\section*{Notes on the independent-particle response matrix of a graphene layer}

A layer is periodic in its plane. Its Kohn--Sham orbitals $|nk\rangle$ have band index $n$, in-plane wave vector $k$ in the first zone, energy $\varepsilon_{nk}$, and occupation $f_{nk}$ between 0 and 1 for each of the two spins. The letters $r,k,q,G,R$ stand for in-plane vectors, and $qr$ is a scalar product. Brackets integrate over all three coordinates, and orbitals are normalised on an area $S$ of $N$ cells with periodic boundary conditions. The response matrix is
\begin{equation}\label{aw}
\begin{aligned}
\chi^0_{GG'}(q,\omega)={}&\frac{2}{S}\sum_{k,n,m}\frac{f_{nk}-f_{m,k+q}}{\hbar\omega+\varepsilon_{nk}-\varepsilon_{m,k+q}+i\eta}\\
&\times\langle nk|e^{-i(q+G)r}|m,k+q\rangle\langle m,k+q|e^{i(q+G')r}|nk\rangle .
\end{aligned}
\end{equation}
Here $\eta>0$ is an energy. The limit $\eta\to0$ is taken after the sum over $k$ has become an integral. For a bulk crystal, $S$ becomes the volume and the vectors become three-dimensional.

\subsection*{Notes on the symbols}

\paragraph{1. At $\chi^0$: response of what, to what.} The cause is a change $\delta v(r)$ of the total Kohn--Sham potential, taken independent of the height $z$. It includes the induced Hartree and exchange-correlation parts. The effect is the change $\delta n(r)$ of the electron number per area, which is the density integrated over $z$:
\begin{equation}\label{def}
\delta n(r,\omega)=\int d^2r'\,\chi^0(r,r',\omega)\,\delta v(r',\omega).
\end{equation}
The time factor is $e^{-i\omega t+\eta t/\hbar}$, so the perturbation vanishes in the distant past.

\paragraph{2. At $GG'$: where the factor $1/S$ comes from.} Both functions are expanded as $\delta n(r)=\sum_{q,G}\delta n_G(q)e^{i(q+G)r}$, with $q$ in the first zone. The inverse is $\delta n_G(q)=S^{-1}\int d^2r\,e^{-i(q+G)r}\delta n(r)$. Insertion into \eqref{def} gives
\begin{equation}\label{ft}
\chi^0_{GG'}(q,q')=\frac1S\int\! d^2r\!\int\! d^2r'\,e^{-i(q+G)r}\chi^0(r,r')e^{i(q'+G')r'} .
\end{equation}
There is one factor $1/S$ for two integrals, because the expansion of $\delta v$ carries no such factor.

\paragraph{3. At the single $q$.} Lattice periodicity means $\chi^0(r+R,r'+R)=\chi^0(r,r')$ for each lattice vector $R$. Shifting both variables in \eqref{ft} by $R$ multiplies the integral by $e^{i(q'-q)R}$. The integral therefore vanishes unless this factor is 1 for each $R$, that is, unless $q'-q$ is a reciprocal lattice vector. Two vectors of the first zone, with equivalent boundary points counted once, satisfy this when $q'=q$. The indices $G$ and $G'$ may still differ, since invariance under lattice shifts does not imply invariance under arbitrary shifts.

\paragraph{4. At $k+q$: the same rule for orbitals.} Under a shift by $R$ the integrand of $\langle nk|e^{-i(q+G)r}|mp\rangle$ acquires the factor $e^{i(p-k-q)R}$. The element vanishes unless $p$ equals $k+q$ up to a reciprocal lattice vector. If $k+q$ leaves the first zone, $|m,k+q\rangle$ denotes the orbital at the equivalent vector inside it. A phase attached to that orbital cancels, because \eqref{aw} contains its ket and its bra once each.

\paragraph{5. At $q=0$, $G'=0$.} The second matrix element becomes $\langle mk|nk\rangle=\delta_{mn}$, and the occupation difference is then zero. A spatially constant potential thus changes no density component at finite $\eta$.

\subsection*{First derivation: equation of motion of the density matrix}

\paragraph{6. The equation to be linearised.} Let $a=(n,k)$ and $b=(m,p)$ abbreviate orbital labels. The density matrix of one spin is $\rho(t)=\sum_a f_a|\phi_a(t)\rangle\langle\phi_a(t)|$, with constant $f_a$ and orbitals that start as $|a\rangle$. The time-dependent Kohn--Sham equation $i\hbar\,\partial_t\phi_a=(h+\delta v)\phi_a$ and its adjoint give
\begin{equation}\label{liou}
i\hbar\,\frac{d\rho}{dt}=[h+\delta v,\rho].
\end{equation}
At zeroth order $\rho_0|a\rangle=f_a|a\rangle$, which commutes with $h$.

\paragraph{7. The commutator, with its sign.} Write $\rho=\rho_0+\delta\rho$ and drop the product $\delta v\,\delta\rho$. The element between $\langle b|$ and $|a\rangle$ is
\begin{equation}\label{lin}
i\hbar\,\frac{d}{dt}\delta\rho_{ba}=(\varepsilon_b-\varepsilon_a)\,\delta\rho_{ba}+(f_a-f_b)\,\delta v_{ba}(t).
\end{equation}
The order $f_a-f_b$ arises because $\rho_0$ stands to the right of $\delta v$ in the first term of $[\delta v,\rho_0]$ and there acts on $|a\rangle$.

\paragraph{8. Why the particular solution suffices.} A real potential is a sum of complex exponentials, and \eqref{lin} is linear, so one exponential may be treated alone:
\begin{equation}\label{pert}
\delta v(r,t)=v_0\,e^{i(q'+G')r}\,e^{-i\omega t+\eta t/\hbar}.
\end{equation}
The homogeneous solutions of \eqref{lin} are proportional to $e^{-i(\varepsilon_b-\varepsilon_a)t/\hbar}$. Their modulus is constant in time, while $\delta\rho$ must vanish for $t\to-\infty$, so their coefficients are zero. On the remaining solution $i\hbar\,d/dt$ acts as multiplication by $\hbar\omega+i\eta$. Apart from the common time factor,
\begin{equation}\label{drho}
\delta\rho_{ba}=\frac{f_a-f_b}{\hbar\omega+\varepsilon_a-\varepsilon_b+i\eta}\;v_0\,\langle b|e^{i(q'+G')r}|a\rangle .
\end{equation}
The positive sign of $i\eta$ is thus the condition that the cause is switched on from the past.

\paragraph{9. From the matrix to the density.} The Fourier component of note 2 is the trace of $\delta\rho$ with $e^{-i(q+G)r}$, multiplied by 2 for spin and divided by $S$:
\begin{equation}\label{tr}
\delta n_G(q)=\frac2S\sum_{ab}\langle a|e^{-i(q+G)r}|b\rangle\,\delta\rho_{ba}.
\end{equation}
Insert \eqref{drho} and divide by $v_0$. By note 4 the first element requires $p=k+q$ and the second requires $p=k+q'$, up to reciprocal lattice vectors. Hence $q'=q$, the sum over $b$ reduces to a sum over $m$, and \eqref{aw} follows.

\subsection*{Second derivation: thermal correlation function in imaginary time}

\paragraph{10. Operators and state.} Take a finite set of bands, so that with finite $N$ the many-electron space has finite dimension. Let $c_{a\sigma}$ remove an electron of spin $\sigma$ from orbital $a$, and let $H=\sum_{a\sigma}\varepsilon_a c^\dagger_{a\sigma}c_{a\sigma}$. Define
\begin{equation}\label{ops}
\begin{aligned}
\hat A&=\sum_{ab\sigma}A_{ab}\,c^\dagger_{a\sigma}c_{b\sigma},& A_{ab}&=\langle a|e^{-i(q+G)r}|b\rangle,\\
\hat B&=\sum_{ab\sigma}B_{ba}\,c^\dagger_{b\sigma}c_{a\sigma},& B_{ba}&=\langle b|e^{i(q+G')r}|a\rangle .
\end{aligned}
\end{equation}
The perturbation is $v_0\hat B$ times the time factor, and $\delta n_G(q)=\delta\langle\hat A\rangle/S$. Averages are grand-canonical at inverse temperature $\beta$ and chemical potential $\mu$. An eigenstate $M$ of $H$ with energy $E_M$ and $N_M$ electrons has the weight $P_M\propto e^{-\beta(E_M-\mu N_M)}$.

\paragraph{11. One function for real and imaginary frequencies.} The Kubo formula is
\begin{equation}\label{kubo}
\frac{\delta\langle\hat A\rangle}{v_0}=-\frac{i}{\hbar}\int_0^\infty dt\,e^{i\omega t-\eta t/\hbar}\,\langle[\hat A(t),\hat B(0)]\rangle .
\end{equation}
Insert eigenstates $L,M$ of $H$, use $\int_0^\infty e^{i\Omega t}dt=i/\Omega$ for $\mathrm{Im}\,\Omega>0$, and exchange the names $L$ and $M$ in the second half of the commutator. The response is $X(\hbar\omega+i\eta)$, with
\begin{equation}\label{leh}
X(z)=\frac1S\sum_{LM}\frac{(P_L-P_M)\,\hat A_{LM}\hat B_{ML}}{z+E_L-E_M}.
\end{equation}
Now let $\hat A(\tau)=e^{\tau H}\hat A e^{-\tau H}$ and $\nu_l=2\pi l/\beta$ with $l=1,2,\dots$. Then
\begin{equation}\label{mats}
X(i\nu_l)=-\frac1S\int_0^\beta d\tau\,e^{i\nu_l\tau}\,\langle\hat A(\tau)\hat B\rangle .
\end{equation}
To see this, insert the same eigenstates on the right. The integral yields $(e^{\beta(E_L-E_M)}-1)/(i\nu_l+E_L-E_M)$, because $e^{i\nu_l\beta}=1$. Since $\hat A$ and $\hat B$ conserve the electron number, $P_Le^{\beta(E_L-E_M)}=P_M$, which reproduces \eqref{leh}. Terms with $E_L=E_M$ vanish on both sides.

\paragraph{12. The average, by Wick's theorem.} Since $H$ is a sum of one-electron terms, $c^\dagger_{a\sigma}(\tau)=e^{\varepsilon_a\tau}c^\dagger_{a\sigma}$ and $c_{b\sigma}(\tau)=e^{-\varepsilon_b\tau}c_{b\sigma}$. The two pairings give
\begin{equation}\label{wick}
\langle\hat A(\tau)\hat B\rangle=\langle\hat A\rangle\langle\hat B\rangle+2\sum_{ab}A_{ab}B_{ba}\,f_a(1-f_b)\,e^{(\varepsilon_a-\varepsilon_b)\tau},
\end{equation}
with $f_a=1/(e^{\beta(\varepsilon_a-\mu)}+1)$. The exchange pairing has a positive sign, because bringing $c_{a\sigma}$ next to $c^\dagger_{a\sigma}(\tau)$ passes two operators. The constant $\langle\hat A\rangle\langle\hat B\rangle$ drops out of \eqref{mats}, since $\int_0^\beta e^{i\nu_l\tau}d\tau=0$.

\paragraph{13. How a product of occupations becomes a difference.} From $f_ae^{\beta(\varepsilon_a-\mu)}=1-f_a$ it follows that $f_a(1-f_b)e^{\beta(\varepsilon_a-\varepsilon_b)}=f_b(1-f_a)$. Therefore
\begin{equation}\label{occ}
-f_a(1-f_b)\int_0^\beta d\tau\,e^{(i\nu_l+\varepsilon_a-\varepsilon_b)\tau}
=\frac{f_a(1-f_b)-f_b(1-f_a)}{i\nu_l+\varepsilon_a-\varepsilon_b}
=\frac{f_a-f_b}{i\nu_l+\varepsilon_a-\varepsilon_b}.
\end{equation}
The product $f_af_b$ cancels between the two terms of the numerator.

\paragraph{14. Why the continuation is unique here.} By \eqref{mats}--\eqref{occ}, $X(z)$ coincides at each $z=i\nu_l$ with
\begin{equation}\label{cont}
Y(z)=\frac2S\sum_{ab}\frac{(f_a-f_b)\,A_{ab}B_{ba}}{z+\varepsilon_a-\varepsilon_b}.
\end{equation}
Both are finite sums of simple fractions, so $X-Y$ is a rational function. It has infinitely many zeros, whereas a nonzero polynomial numerator has finitely many. Hence $X=Y$. Setting $z=\hbar\omega+i\eta$ and using note 4 for $A_{ab}$ gives \eqref{aw} for the chosen bands. If the sum converges as bands are added, the limit gives \eqref{aw} for the full set.

\subsection*{Notes on two special cases}

\paragraph{15. Plane waves: why the matrix becomes diagonal.} Let the in-plane factor of each orbital be $S^{-1/2}e^{i(k+G_n)r}$, with one common normalised factor in $z$. The band index now labels a reciprocal lattice vector. With $k+q$ not reduced, the first element in \eqref{aw} is 1 if $G_m-G_n=G$ and 0 otherwise; the second is 1 if $G_m-G_n=G'$ and 0 otherwise. Their product requires $G=G'$. With $p=k+G_n$, which runs over all wave vectors of the periodic area,
\begin{equation}\label{lind}
\chi^0_{GG'}(q,\omega)=\delta_{GG'}\,\frac2S\sum_p\frac{f_p-f_{p+q+G}}{\hbar\omega+\varepsilon_p-\varepsilon_{p+q+G}+i\eta}.
\end{equation}
This is the Lindhard function at the wave vector $q+G$, not at $q$.

\paragraph{16. Graphene: the matrix elements.} The $\pi$ bands are modelled by one orbital per site of a honeycomb lattice. The orbitals are orthonormal, and $r$ acts on them as the site position. Nearest neighbours are coupled by $-t$ at distance $d$, with assumed values $t=$ 3 eV and $d=$ 0.14 nm. Let the Bloch sum on sublattice $\alpha$ carry the phase $e^{ikr}$ of each site, let $C_\alpha(nk)$ be its amplitude in $|nk\rangle$, and let $\tau_\alpha$ be the site position in the cell. Then, with $k+q$ not reduced,
\begin{equation}\label{site}
\langle nk|e^{-i(q+G)r}|m,k+q\rangle=\sum_\alpha C^*_\alpha(nk)\,C_\alpha(m,k+q)\,e^{-iG\tau_\alpha}.
\end{equation}
For $G=0$ this is the scalar product of two two-component vectors.

\paragraph{17. Graphene: the cone.} Let the vectors from an A site to its neighbours be $d(1,0)$ and $d(-\frac12,\pm\frac{\sqrt3}2)$. The coupling of the two Bloch sums is $-t\sum_je^{ik\delta_j}$. It vanishes at $K=(0,4\pi/(3\sqrt3\,d))$, where the three phases are $0$ and $\pm2\pi/3$. To first order in $\kappa=k-K$ it equals $-i\hbar v(\kappa_x+i\kappa_y)$, with $\hbar v=3td/2=$ 0.630 eV\,nm. The energies are $\pm\hbar v|\kappa|$. With $\theta$ the angle between $\kappa$ and $\kappa+q$, the squared overlap is $(1+\cos\theta)/2$ within a band and $(1-\cos\theta)/2$ between the bands. At $-K$ the coupling is $-i\hbar v(\kappa_x-i\kappa_y)$, which gives the same energies and squared overlaps.

\paragraph{18. Graphene: evaluation of \eqref{aw} for $G=G'=0$.} Take zero temperature, a filled lower band and an empty upper band, and continue each cone to all $\kappa$. Transitions within a band drop out, since their occupation differences vanish. The ordered pairs lower--upper and upper--lower both remain. With $E=\hbar v(|\kappa|+|\kappa+q|)$, two spins and two valleys,
\begin{equation}\label{cone}
\chi^0_{00}=4\int\frac{d^2\kappa}{4\pi^2}\,\frac{1-\cos\theta}2\left[\frac1{z-E}-\frac1{z+E}\right],\qquad z=\hbar\omega+i\eta .
\end{equation}
Elliptic coordinates with foci at $\kappa=0$ and $\kappa=-q$ are defined by $|\kappa|+|\kappa+q|=|q|\cosh\xi$ and $|\kappa|-|\kappa+q|=|q|\cos\varphi$. The area element is $|\kappa||\kappa+q|\,d\xi\,d\varphi$, and the law of cosines gives
\begin{equation}\label{ell}
\frac{1-\cos\theta}2\,d^2\kappa=\frac{q^2}4\sin^2\!\varphi\;d\xi\,d\varphi,\qquad \xi>0,\quad 0<\varphi<2\pi .
\end{equation}
The $\varphi$ integral is $\pi$. With $s=\sinh\xi$ and $E_q=\hbar v|q|$,
\begin{equation}\label{res}
\chi^0_{00}(q,\omega)=-\frac{q^2}{2\pi}\int_0^\infty\frac{E_q\,ds}{E_q^2(1+s^2)-z^2}=-\frac{q^2}{4\sqrt{E_q^2-z^2}},
\end{equation}
where the root has a positive real part. For $\hbar\omega>E_q$ and $\eta\to0$ it tends to $-i\sqrt{(\hbar\omega)^2-E_q^2}$, so the response is negative imaginary.

\paragraph{19. Graphene: numbers of the model.} At $|q|=$ 0.2 nm$^{-1}$, $E_q$ is 0.126 eV. In units of eV$^{-1}$\,nm$^{-2}$, the static element is −0.0794. At $\hbar\omega=$ 0.1 eV, below $E_q$, it is −0.130, larger in magnitude. At $\hbar\omega=$ 0.2 eV, above $E_q$, the real part is zero and the imaginary part is −0.0644.

The larger part of the response changes from real to imaginary as $\hbar\omega$ passes $E_q$. The figure shows both parts of \eqref{res} at $|q|=$ 0.2 nm$^{-1}$, with $\eta$ kept at 10 meV. This finite $\eta$ rounds the divergence at $E_q$ into two extrema, one on each side, and leaves a small real part above $E_q$.

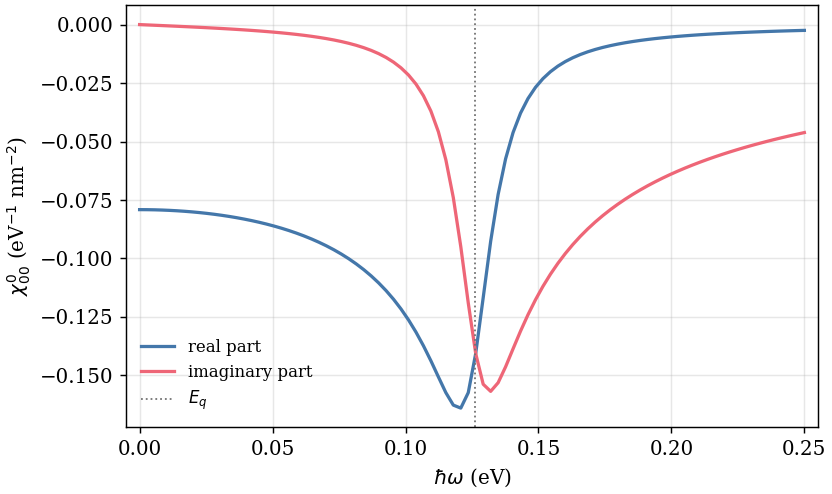

\subsection*{What each route assumes}

\paragraph{20. Common premises.} Both routes take a lattice-periodic reference Hamiltonian, orbitals equal for both spins, a potential change that acts on $r$ and not on spin, first order in that change, and switching on from the distant past.

\paragraph{21. First route.} It assumes the one-electron equation \eqref{liou} and a $\rho_0$ that is diagonal in the orbitals $|a\rangle$. The numbers $f_a$ need not follow a Fermi function, so \eqref{aw} also holds for a stationary nonthermal occupation of the bands. No many-electron state, temperature or continuation enters. For infinitely many bands, convergence of the sum in \eqref{tr} is assumed.

\paragraph{22. Second route.} It assumes a grand-canonical state of independent electrons at a temperature above zero. This premise enters in the relation between $P_L$ and $P_M$ used in note 11, in Wick's theorem, and in the relation between $f_a$ and $1-f_a$ used in note 13. The zero-temperature result is the limit $\beta\to\infty$ at finite $\eta$. The uniqueness argument of note 14 further assumes a finite cell number and a finite band set; the two $\pi$ bands of note 16 satisfy the latter without a further limit.